1. Premises and conventions

I take two distinguishable, nonrelativistic particles of masses m₁ and m₂ in three dimensions. Each is bound by an isotropic harmonic potential centred on the origin, and both potentials have the same angular frequency ω:

H = p₁²/(2m₁) + p₂²/(2m₂) + ½ω²(m₁r₁² + m₂r₂²).  (1)

H does not act on spin, so I omit spin labels. For particle j = 1, 2 I define the dimensionless vectors ξⱼ = √(mⱼω/ħ) rⱼ and ηⱼ = pⱼ/√(mⱼħω), and the vector ladder operators

aⱼ† = (ξⱼ − iηⱼ)/√2,  aⱼ = (ξⱼ + iηⱼ)/√2.  (2)

Each Cartesian component obeys [a, a†] = 1, and operators of different particles or different components commute. With Qⱼ = aⱼ†·aⱼ and Q = Q₁ + Q₂, the Hamiltonian is H = ħω(Q + 3). I write |0⟩ for its ground state. The total orbital angular momentum, in units of ħ, is Λ = ξ₁×η₁ + ξ₂×η₂.

For a single oscillator I use the normalised eigenfunctions

φ(n,l,ν; ξ) = C(n,l) |ξ|^l Lag(n, l+½; ξ²) exp(−ξ²/2) Y(l,ν).  (3)

Here Lag is the associated Laguerre polynomial of degree n, C(n,l) is positive, and Y(l,ν) is the spherical harmonic of the direction of ξ, with projection ν and the Condon–Shortley phase. This state holds 2n + l quanta and has n radial nodes. I couple two such states with Condon–Shortley Clebsch–Gordan coefficients, in the order written, to total angular momentum λ and projection ν. The result is the particle basis |n₁l₁, n₂l₂; λν⟩.

2. Relative and centre-of-mass quanta

I set M = m₁ + m₂ and m_r = m₁m₂/M, and choose

r = r₁ − r₂,  R = (m₁r₁ + m₂r₂)/M.

The conjugate momenta are p = (m₂p₁ − m₁p₂)/M and P = p₁ + p₂. Inverting gives r₁ = R + (m₂/M)r and r₂ = R − (m₁/M)r. If the particles had different frequencies ω₁ and ω₂, this substitution would leave the term m_r(ω₁² − ω₂²) R·r in the potential. The premise of equal frequencies removes that coupling.

I scale r and p with the mass m_r, and R and P with the mass M, just as I scaled the particle variables. For the coordinates this gives

ξ_rel = √(m_r/m₁) ξ₁ − √(m_r/m₂) ξ₂ = √(m₂/M) ξ₁ − √(m₁/M) ξ₂,
ξ_cm = √(m₁/M) ξ₁ + √(m₂/M) ξ₂.

The squares of the two coefficients add to one, so I can define an angle β between 0 and π by

c = cos(β/2) = √(m₂/M),  s = sin(β/2) = √(m₁/M).  (4)

Equivalently, tan²(β/2) = m₁/m₂ and cos β = (m₂ − m₁)/M. Equal masses give β = π/2.

Inserting pⱼ = √(mⱼħω) ηⱼ into p and P gives η_rel = cη₁ − sη₂ and η_cm = sη₁ + cη₂. The momenta thus transform with the same matrix as the coordinates. The creation operators b† of the relative motion and B† of the centre of mass, formed as in (2), are therefore

b† = c a₁† − s a₂†,  B† = s a₁† + c a₂†,  (5)

with the inverse

a₁† = c b† + s B†,  a₂† = −s b† + c B†.  (6)

This is a rotation of the pair (a₁†, a₂†) through β/2. Because its matrix is orthogonal, it preserves the commutators and the volume element, and the cross terms cancel in Q and in Λ:

Q = b†·b + B†·B,  Λ = ξ_rel×η_rel + ξ_cm×η_cm.

The operators b and B are linear combinations of a₁ and a₂, so they annihilate |0⟩. Hence (1) also describes two independent oscillators of frequency ω, relative and centre of mass, with the same ground state.

I build a second basis from the functions (3), with quantum numbers n, l for ξ_rel and N, L for ξ_cm, coupled in that order. I mark it with a round bracket: |nl, NL; λν). The Talmi–Moshinsky brackets are the overlaps (nl, NL; λ′ν′|n₁l₁, n₂l₂; λν⟩ of the two bases.

3. The SU(2) operator that changes the basis

I introduce operators that move a quantum from one particle to the other:

K₊ = a₁†·a₂,  K₋ = a₂†·a₁,  K_z = (Q₁ − Q₂)/2.  (7)

In [K₊, K₋] the terms with different Cartesian components commute. A component with occupation operators q₁ and q₂ contributes q₁(q₂ + 1) − q₂(q₁ + 1) = q₁ − q₂. Also, K₊ raises Q₁ by one and lowers Q₂ by one, and K₋ does the reverse. Together these facts give

[K₊, K₋] = 2K_z,  [K_z, K₊] = K₊,  [K_z, K₋] = −K₋.

These are the commutation relations of SU(2). With K_y = (K₊ − K₋)/(2i), I define the unitary operator

U = exp(−iβK_y) = exp(βG),  G = (K₋ − K₊)/2.  (8)

To find its action I need the commutators

[K₊, a₂†] = a₁†,  [K₋, a₁†] = a₂†,  [K₊, a₁†] = [K₋, a₂†] = 0,  (9)

which follow from [a, a†] = 1. They give [G, a₁†] = a₂†/2 and [G, a₂†] = −a₁†/2. Now I treat β as a variable and put Fⱼ(β) = U†aⱼ†U. Differentiation gives dFⱼ/dβ = −U†[G, aⱼ†]U, so that

dF₁/dβ = −F₂/2,  dF₂/dβ = F₁/2.

The solution with Fⱼ(0) = aⱼ† is F₁ = c a₁† − s a₂† and F₂ = s a₁† + c a₂†. Comparison with (5) shows that

b† = U†a₁†U,  B† = U†a₂†U.  (10)

Every state of the particle basis is a polynomial in a₁† and a₂† acting on |0⟩, because the Cartesian number states span each energy level. The round-bracket state with the same labels is the same polynomial in b† and B†, because it is the same function of ξ_rel and ξ_cm. Since K₊ and K₋ annihilate |0⟩, I have U|0⟩ = |0⟩. Applying (10) to each factor of the polynomial then gives |nl, NL; λν) = U†|nl, NL; λν⟩, and so

(nl, NL; λ′ν′|n₁l₁, n₂l₂; λν⟩ = ⟨nl, NL; λ′ν′|U|n₁l₁, n₂l₂; λν⟩.  (11)

On the right both states belong to the particle basis. Every bracket is therefore a matrix element of one SU(2) rotation through the angle β.

4. Selection rules and the general bracket

Each operator in (7) contains one creation and one annihilation operator per term, so it commutes with Q. Each is built from scalar products of vector operators, so it commutes with Λ. The same then holds for U, and the bracket vanishes unless

2n + l + 2N + L = 2n₁ + l₁ + 2n₂ + l₂,  λ′ = λ,  ν′ = ν.  (12)

The first condition implies (−1)^(l+L) = (−1)^(l₁+l₂), which is conservation of parity.

The bracket does not depend on ν. To see this, I write each of the two states with projection ν − 1 as Λ₋ applied to the state with projection ν, divided by √[(λ + ν)(λ − ν + 1)]. I commute Λ₋ through U and use Λ₊Λ₋|λν⟩ = (λ + ν)(λ − ν + 1)|λν⟩. The factors cancel, so I drop ν from the bracket and evaluate it at ν = λ.

The states of fixed Q, λ and ν form a finite-dimensional space that the operators (7) map into itself. By complete reducibility of SU(2) representations it splits into multiplets |α k κ⟩. Here k is the SU(2) spin, κ is the eigenvalue of K_z, and α distinguishes multiplets of equal k. I choose phases so that K₊ and K₋ have non-negative matrix elements, and define the Wigner function by

d^k_(κ′,κ)(β) = ⟨k κ′|exp(−iβK_y)|k κ⟩.

The two states on the right of (11) are eigenstates of K_z, with κ = (2n₁ + l₁ − 2n₂ − l₂)/2 and κ′ = (2n + l − 2N − L)/2. Inserting the multiplets on both sides of U gives

(nl, NL; λ|n₁l₁, n₂l₂; λ⟩ = Σ_(α,k) ⟨nl, NL; λ|α k κ′⟩ d^k_(κ′,κ)(β) ⟨α k κ|n₁l₁, n₂l₂; λ⟩.  (13)

The overlaps with the multiplets are fixed by (3) and (7), which contain no mass ratio. The whole dependence on m₁/m₂ lies in the d functions.

5. Nodeless stretched states

I now specialise to n₁ = n₂ = 0 and λ = l₁ + l₂, so that Q = λ. For any state that appears in the expansion, the triangle rule and (12) require

λ ≤ l + L ≤ 2n + l + 2N + L = λ.

Both inequalities must be equalities, so n = N = 0 and l + L = λ. A nodeless stretched state thus expands entirely in nodeless stretched states, of which there are λ + 1.

To write these states with ladder operators I define, for one oscillator, A† = −(a_x† + i a_y†)/√2, which obeys [A, A†] = 1. With w = ξ_x + iξ_y and η = −i∇, it reads

A† = −½[w − (∂_x + i∂_y)].

The derivative ∂_x + i∂_y gives zero on w and multiplies exp(−ξ²/2) by −w. Therefore A† multiplies w^l exp(−ξ²/2) by −w, and the normalised state (A†)^l|0⟩/√(l!) has the wave function

(−w)^l exp(−ξ²/2)/(π^(3/4) √(l!)).  (14)

In polar angles w = |ξ| sin θ exp(iϕ), and Y(l,l) is a positive multiple of (−sin θ)^l exp(ilϕ). So (14) equals φ(0,l,l; ξ), including its sign.

At ν = λ = l₁ + l₂ the coupled state is the single product with projections l₁ and l₂, and its Clebsch–Gordan coefficient is 1. In shortened notation,

|l₁, l₂⟩ = (A₁†)^l₁ (A₂†)^l₂ |0⟩/√(l₁! l₂!).  (15)

By (9), commuting K₊ through this product replaces one factor A₂† by A₁†, in l₂ possible ways. Restoring the normalisation, and treating K₋ likewise, I obtain

K₊|l₁, l₂⟩ = √[(l₁ + 1)l₂] |l₁ + 1, l₂ − 1⟩,
K₋|l₁, l₂⟩ = √[l₁(l₂ + 1)] |l₁ − 1, l₂ + 1⟩.

With k = λ/2 and κ = (l₁ − l₂)/2, I have l₁ = k + κ and l₂ = k − κ. The two coefficients become √[(k − κ)(k + κ + 1)] and √[(k + κ)(k − κ + 1)], the matrix elements of spin k in my phase convention. The λ + 1 states are therefore a single multiplet, and (13) reduces to one term:

(0l, 0L; λ|0l₁, 0l₂; λ⟩ = d^(λ/2)_((l−L)/2, (l₁−l₂)/2)(β),
with λ = l₁ + l₂ = l + L and tan²(β/2) = m₁/m₂.  (16)

This is the result. It holds for any two positive masses in concentric, isotropic harmonic wells of one frequency, with the phases of (3) and with r = r₁ − r₂. I abbreviate the left side as (l, L|l₁, l₂⟩.

The order of the two lower indices affects the sign alone. In the multiplet G is real and antisymmetric, so transposing U reverses β. Conjugation with exp(iπK_z) changes the signs of K₊ and K₋, so it also reverses β. Hence d^k_(κ′,κ) = (−1)^(κ′−κ) d^k_(κ,κ′). Since κ′ − κ = l − l₁, an equivalent form of (16) is

(l, L|l₁, l₂⟩ = (−1)^(l−l₁) d^(λ/2)_((l₁−l₂)/2, (l−L)/2)(β).  (17)

6. Explicit form

Let A_rel† and A_cm† be formed from b† and B† as A† was formed from a†. Substituting (6) into (15) gives

|l₁, l₂⟩ = (c A_rel† + s A_cm†)^l₁ (−s A_rel† + c A_cm†)^l₂ |0⟩/√(l₁! l₂!).

The operators commute, so the binomial theorem applies. To collect l factors of A_rel†, I take t of them from the first power and l − t from the second. The resulting monomial (A_rel†)^l (A_cm†)^L acting on |0⟩ is √(l! L!) times the normalised state |l, L). Thus

(l, L|l₁, l₂⟩ = √[l! L!/(l₁! l₂!)] Σ_t (−1)^(l−t) binom(l₁, t) binom(l₂, l−t) c^(l₂−l+2t) s^(l₁+l−2t),  (18)

where binom is the binomial coefficient and t runs from max(0, l − l₂) to min(l, l₁).

For λ = 2 I order the rows as l = 2, 1, 0 and the columns as (l₁, l₂) = (2, 0), (1, 1), (0, 2). Then (18) gives the matrix

l = 2:  [ c²,  −√2 cs,  s² ]
l = 1:  [ √2 cs,  c² − s²,  −√2 cs ]
l = 0:  [ s²,  √2 cs,  c² ]  (19)

For equal masses, exchanging the particles sends r to −r and leaves R fixed. It multiplies |l, L) by (−1)^l and turns |l₁, l₂⟩ into |l₂, l₁⟩. At β = π/2 it follows that (l, L|l₂, l₁⟩ = (−1)^l (l, L|l₁, l₂⟩, so the brackets with l₁ = l₂ and odd l vanish.

This zero appears in the figure as the dip of (1, 1|1, 1⟩² at m₁ = m₂, where I plot the squares of the central entry and of the first column of (19) against m₁/m₂, at fixed λ = 2. The three weights of the state |2, 0⟩ add to one, and at equal masses they are 1/4, 1/2, 1/4 for l = 2, 1, 0. Its two quanta go almost entirely into the relative motion when particle 1 is much the lighter, and into the centre-of-mass motion when it is much the heavier.

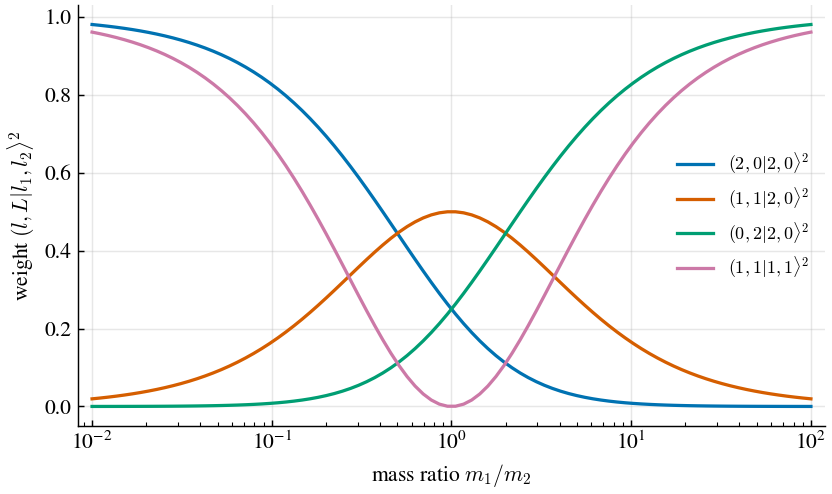

7. Illustration: two atoms in one lattice site

I model a site of an optical lattice by (1). Particle 1 is a Cr atom with m₁ = 51.94 amu, and particle 2 is a Dy atom with m₂ = 163.93 amu. I assume the same frequency ω/2π = 20 kHz for both. I give the model atoms assumed magnetic moments μ₁ = 6 μ_B and μ₂ = 10 μ_B, held along z, and a contact interaction with an assumed length a_s = 2 nm. The energies below belong to this model.

The interaction is

V = g δ³(r) + C_dd (1 − 3cos²θ)/|r|³,

with g = 2πħ²a_s/m_r and C_dd = μ₀μ₁μ₂/(4π). Here θ is the angle between r and z, and μ₀ is the vacuum permeability. I define integrals of the dipolar term by excluding a small sphere around r = 0 and letting its radius go to zero. I treat V in first-order degenerate perturbation theory, which means diagonalising it within one level of H.

V commutes with Λ_z. In the level Q = λ, a state with Λ_z = λ has total angular momentum at least λ and at most Q, so these states are the λ + 1 stretched states at ν = λ. V does not act on R, and different stretched states |l, L) have orthogonal centre-of-mass factors. Hence V is diagonal in them, and the brackets (16) are the components of its eigenvectors in the particle basis.

The eigenvalue ε_l is the average of V over the relative state (14). With r₀ = √(ħ/(m_rω)), the density of that state is

(|r| sin θ/r₀)^(2l) exp(−r²/r₀²)/(π^(3/2) l! r₀³).

For l = 0 the angular average of 1 − 3cos²θ is zero, and the contact term gives

ε₀ = g/(π^(3/2) r₀³) = (2/√π) ħω a_s/r₀.  (20)

For l ≥ 1 the density vanishes at the origin, so the contact term drops out. With u = cos θ, integration by parts over −1 ≤ u ≤ 1 gives ∫u²(1 − u²)^l du = ∫(1 − u²)^(l+1) du/(2l + 2). This says ⟨u²⟩ = (1 − ⟨u²⟩)/(2l + 2), so ⟨u²⟩ = 1/(2l + 3) and ⟨1 − 3cos²θ⟩ = 2l/(2l + 3). The radial average is a ratio of two gamma integrals, ⟨1/|r|³⟩ = Γ(l)/[Γ(l + 3/2) r₀³]. Multiplying the two averages gives

ε_l = (C_dd/r₀³) l!/Γ(l + 5/2),  l ≥ 1.  (21)

The mean interaction energy of a state in the particle basis is then

⟨l₁, l₂|V|l₁, l₂⟩ = Σ_l (l, λ−l|l₁, l₂⟩² ε_l.  (22)

For the chosen masses, tan²(β/2) = 0.317 and β = 1.03 rad. The model has r₀ = 113 nm and C_dd/(h r₀³) = 537 Hz, with h = 2πħ. For λ = 2 the three level shifts are ε₀/h = 399 Hz, ε₁/h = 162 Hz and ε₂/h = 92.3 Hz. The largest, ε₀, is 0.020 of the level spacing ħω.

Squaring the entries of (19) gives the weights of l = 2, 1, 0, in that order, and (22) gives the mean energies:

(l₁, l₂) = (2, 0): weights 0.577, 0.365, 0.058; ⟨V⟩/h = 135 Hz
(l₁, l₂) = (1, 1): weights 0.365, 0.269, 0.365; ⟨V⟩/h = 223 Hz
(l₁, l₂) = (0, 2): weights 0.058, 0.365, 0.577; ⟨V⟩/h = 294 Hz

When the heavier atom carries both quanta, the weight of l = 0 is c⁴, and when the lighter atom carries them it is s⁴. The weights of l = 2 are interchanged and those of l = 1 are equal. Since c⁴ − s⁴ = cos β, the two mean energies differ by

⟨0, 2|V|0, 2⟩ − ⟨2, 0|V|2, 0⟩ = (ε₀ − ε₂) cos β,

which is h × 159 Hz for the model Cr–Dy pair. For two distinguishable atoms of equal mass, β = π/2, this difference is zero, and the state (1, 1) has the weights 1/2, 0, 1/2.